# Half-transit delay of the drain high-field region: margin comments

**The result.** Electrons enter a high-field region of length $X$ at $x=0$, cross it at constant velocity $v$ and leave at $x=X$. The drain's weighting field is uniform across the region. With signals written as $e^{+i\omega t}$, the drain-terminal current $i_d$ induced by an injected current $i_0$ is

$$H(\omega)=\frac{i_d}{i_0}=e^{-i\omega X/(2v)}\,\frac{\sin(\omega X/2v)}{\omega X/2v},\qquad \tau=\frac{X}{2v}.$$

Here $\tau=-\arg H/\omega$ is the added delay. Currents are counted positive when electrons move from source to drain, and charge is counted in magnitude.

**The question.** A model GaN HEMT with a source-connected field plate is biased at a drain voltage of 50 V. One condition is changed at a time: electron velocity, drain bias, plate length, the place of a slow section, or signal frequency. Which way does $\tau$ move, and by how much?

## Comments on the derivation

**Beside "weighting field".** Let $\psi(x)$ be the dimensionless potential along the electron path when the drain is set to 1, every other electrode to 0, and the space charge is removed. The weighting field is $w=d\psi/dx$, an inverse length. The source-connected plate belongs to the electrodes at 0, since it is not connected to the drain.

The model takes the channel before $x=0$ as part of the grounded side, and the conducting access region after $x=X$ as part of the drain. Hence $\psi(0)=0$, $\psi(X)=1$, and a uniform weighting field means $w=1/X$. The boundaries stay fixed during a signal period.

**Beside "induced current".** By the Shockley–Ramo theorem, an electron at $x$ contributes $e\,v\,w(x)$ to the drain current while it moves. In the uniform case this is a rectangular pulse of height $ev/X$ and duration $X/v$. Its area is $e$ and its centre lies at $X/(2v)$. The drain current therefore starts when the electron enters the region, and the half in the delay is the position of the pulse's centre.

The drain is held at constant voltage. A signal on the gate also drives a capacitive current into the drain; that current is a separate term and is not part of $H$.

**Beside "integrating gives".** The conduction current at $x$ is the injected one, delayed by the travel time: $i(x)=i_0e^{-i\omega x/v}$. With $\theta=\omega X/v$,

$$H=\frac1X\int_0^X e^{-i\omega x/v}\,dx=\frac{1-e^{-i\theta}}{i\theta}
=e^{-i\theta/2}\,\frac{e^{i\theta/2}-e^{-i\theta/2}}{i\theta}
=e^{-i\theta/2}\,\frac{\sin(\theta/2)}{\theta/2}.$$

For $0<\theta<2\pi$ the sine factor is positive, so the phase is $-\theta/2$ and the delay is $X/(2v)$ throughout that range, as well as in the low-frequency limit.

**Beside "why not $X/v$?".** The conduction current at the exit does lag by $X/v$. The terminal current contains displacement current too. The electrons' charge per length is $\lambda=i/v$, and continuity reads $di/dx=-i\omega\lambda$, where the $i$ in front of $\omega$ is the imaginary unit. Integration by parts gives

$$i_d=\int_0^X \frac{d\psi}{dx}\,i(x)\,dx=i(X)+i\omega\int_0^X\psi\,\lambda\,dx .$$

To first order in $\theta$, the first term is $i_0(1-i\theta)$ and the second is $i_0(i\theta/2)$. Their sum is $i_0(1-i\theta/2)$. The displacement term gives back half of the exit lag.

**Beside "added to the other delays".** Continuity of total current sends the remainder, $i_0-i_d\simeq i\omega\tau i_0$, to the grounded side. That side comprises gate, source and field plate. $H$ fixes the sum of their shares but not the split, because it contains the drain's weighting field alone. A calculation of the gate current needs the gate's own weighting potential.

**Beside "equivalent to one pole".** The factor $1/(1+i\theta/2)$ has the same first-order delay as $H$. Their magnitudes differ at the next order:

$$|H|^2=1-\frac{\theta^2}{12}+\dots,\qquad \left|\frac{1}{1+i\theta/2}\right|^2=1-\frac{\theta^2}{4}+\dots$$

The pole thus has three times the leading loss of squared magnitude. Matching the delay does not match the roll-off.

**Beside "uniform".** The changes below need a form that admits other profiles. Let the velocity be $v(x)$, fixed in time, and let $t(x)=\int_0^x dx'/v(x')$. Expanding $H=\int_0^X w\,e^{-i\omega t(x)}dx$ to first order in $\omega$ and integrating by parts gives the low-frequency delay

$$\tau=\int_0^X w(x)\,t(x)\,dx=\int_0^X\frac{1-\psi(x)}{v(x)}\,dx .$$

Each slice contributes its own transit time, multiplied by $1-\psi$. Time spent near the entrance counts almost fully, and time spent near the exit counts almost nothing. For $\psi=x/X$ and constant $v$ the mean of $1-\psi$ is $1/2$.

## The reference state

The length $X$ follows from a simple bias model,

$$X=\frac{V_D-V_k}{F},$$

with an assumed voltage drop $V_k=$ 5 V outside the region and an assumed mean lateral field $F=$ 0.1 V/nm. The assumed electron velocity is 10⁷ cm/s. The numbers that follow are therefore results of the model, not measured properties of GaN.

At 50 V the region is 450 nm long. The full transit takes 4.50 ps, and the added delay is $\tau_0=$ 2.25 ps.

## Comments on the response

**Change 1: the electrons become slower.** The velocity falls to 0.8 of its reference value, with $X$ and $\psi$ held fixed.

*Reasoning.* Every current pulse becomes longer and lower at the same area. Its centre moves to a later time, so the delay rises. Since $\tau\propto1/v$, the relative rise is larger than the relative loss of velocity.

*Calculation.* The delay becomes 2.81 ps, a rise of 25 % for a velocity loss of 20 %.

**Change 2: the drain bias rises.** The drain voltage goes from 50 V to 65 V. Velocity, $F$ and $V_k$ stay fixed, and the weighting field remains uniform over the new length.

*Reasoning.* The extra voltage lengthens the region, so the delay rises. The drop $V_k$ does not grow with it. The length is therefore proportional to $V_D-V_k$, and the relative rise of the delay exceeds that of the voltage. The slope is

$$\frac{d\tau}{dV_D}=\frac{1}{2vF}.$$

*Calculation.* The region grows to 600 nm and the delay to 3 ps. That is 33.3 % more delay for 30 % more voltage. The slope is 0.0500 ps/V. A formula with $X/v$ in place of $X/(2v)$ would double this slope.

**Change 3: the field plate reaches further.** The plate now covers the first fraction $s$ of the region and is taken to screen the drain's weighting field completely there. Beyond its edge the weighting field is uniform. To isolate this effect, $X$ and $v$ are held fixed; the assumed fraction is $s=$ 0.2.

*Reasoning.* The transit time has not changed, which suggests no effect. But an electron under the added plate induces no drain current: its moving image charge is on the grounded side. The drain pulse starts later and still ends at $X/v$. Its centre moves later, so the delay rises. The pulse is also shorter, so it averages the signal over a smaller time and the magnitude of $H$ should fall less.

*Calculation.* With $w=1/[(1-s)X]$ for $sX<x<X$,

$$H_s=e^{-i\theta(1+s)/2}\,\frac{\sin[\theta(1-s)/2]}{\theta(1-s)/2},\qquad \tau_s=(1+s)\frac{X}{2v}.$$

The delay becomes 2.70 ps, a rise of 20 %. At 30 GHz the magnitude goes up from 0.9703 to 0.9809. Both predictions hold: the current is later and less attenuated.

**Change 4: one half of the region becomes slow.** In one half of the length the velocity drops by a factor $r=$ 2; in the other half it keeps its reference value. The weighting field is uniform. Does it matter which half is slow?

*Reasoning.* The full transit time is the same in both cases. The weight $1-\psi$ is not: it averages $3/4$ over the entrance half and $1/4$ over the exit half. The delay rises in both cases, and the increase over $\tau_0$ is three times as large when the entrance half is slow.

*Calculation.* The integral gives

$$\tau_{\rm entrance}=\frac{3r+1}{8}\frac{X}{v},\qquad \tau_{\rm exit}=\frac{3+r}{8}\frac{X}{v}.$$

The values are 3.94 ps and 2.81 ps, against 2.25 ps in the reference state. The full transit time is 6.75 ps for either order. Halving it gives 3.38 ps, which matches neither case. Constant velocity together with a uniform weighting field gives the factor one half; a slow entrance or exit half changes it.

The delays for a slow entrance half and a slow exit half are compared with half the full transit time as the slowing factor $r$ varies, with $X=$ 450 nm and the reference velocity of 10⁷ cm/s held fixed. All three lines start from $\tau_0$ at $r=1$ and then separate. The entrance line rises three times as steeply as the exit line, and half the transit time runs midway between them.

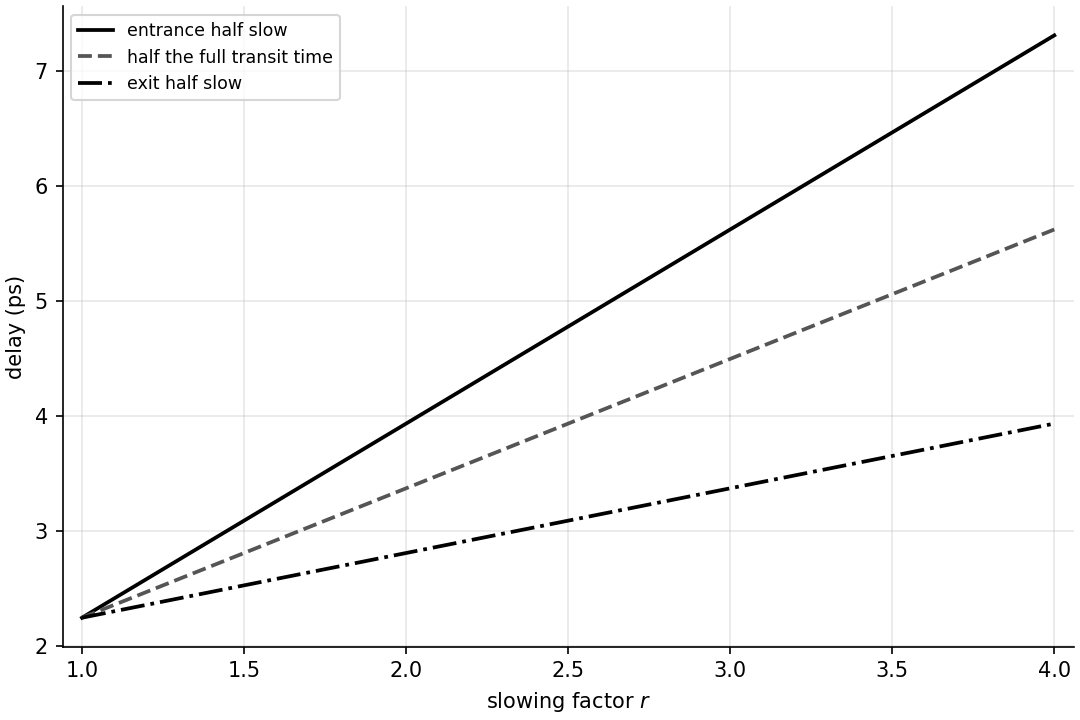

**Change 5: the signal frequency rises.** The reference device is driven at 60 GHz instead of 30 GHz.

*Reasoning.* The phase lag is proportional to frequency, so its ratio to $\omega$ does not move. The delay responds with zero change as long as $\theta<2\pi$. The magnitude does respond: the pulse covers a larger part of a signal period, and the average over it shrinks.

*Calculation.* The phase lag grows from 24.3 to 48.6 degrees, while the delay remains 2.25 ps. The magnitude drops from 0.970 to 0.884. It reaches zero at $f=v/X$, which is 222 GHz here, where one full signal period fits into the transit.

## The answers side by side

| Change from the reference state | Delay relative to $\tau_0$ | Delay (ps) |
|---|---|---|
| Velocity reduced | 1.25 | 2.81 |
| Drain bias raised | 1.33 | 3 |
| Plate extended, $X$ fixed | 1.20 | 2.70 |
| Entrance half slowed | 1.75 | 3.94 |
| Exit half slowed | 1.25 | 2.81 |
| Frequency raised | 1 | 2.25 |

The first two changes act through the transit time $X/v$ and leave the factor one half intact. The plate extension leaves the transit time intact and changes the factor. A slow half changes both. The sign and size of each response follow from one question: how long does an electron travel before its share of the drain current has, on average, been delivered?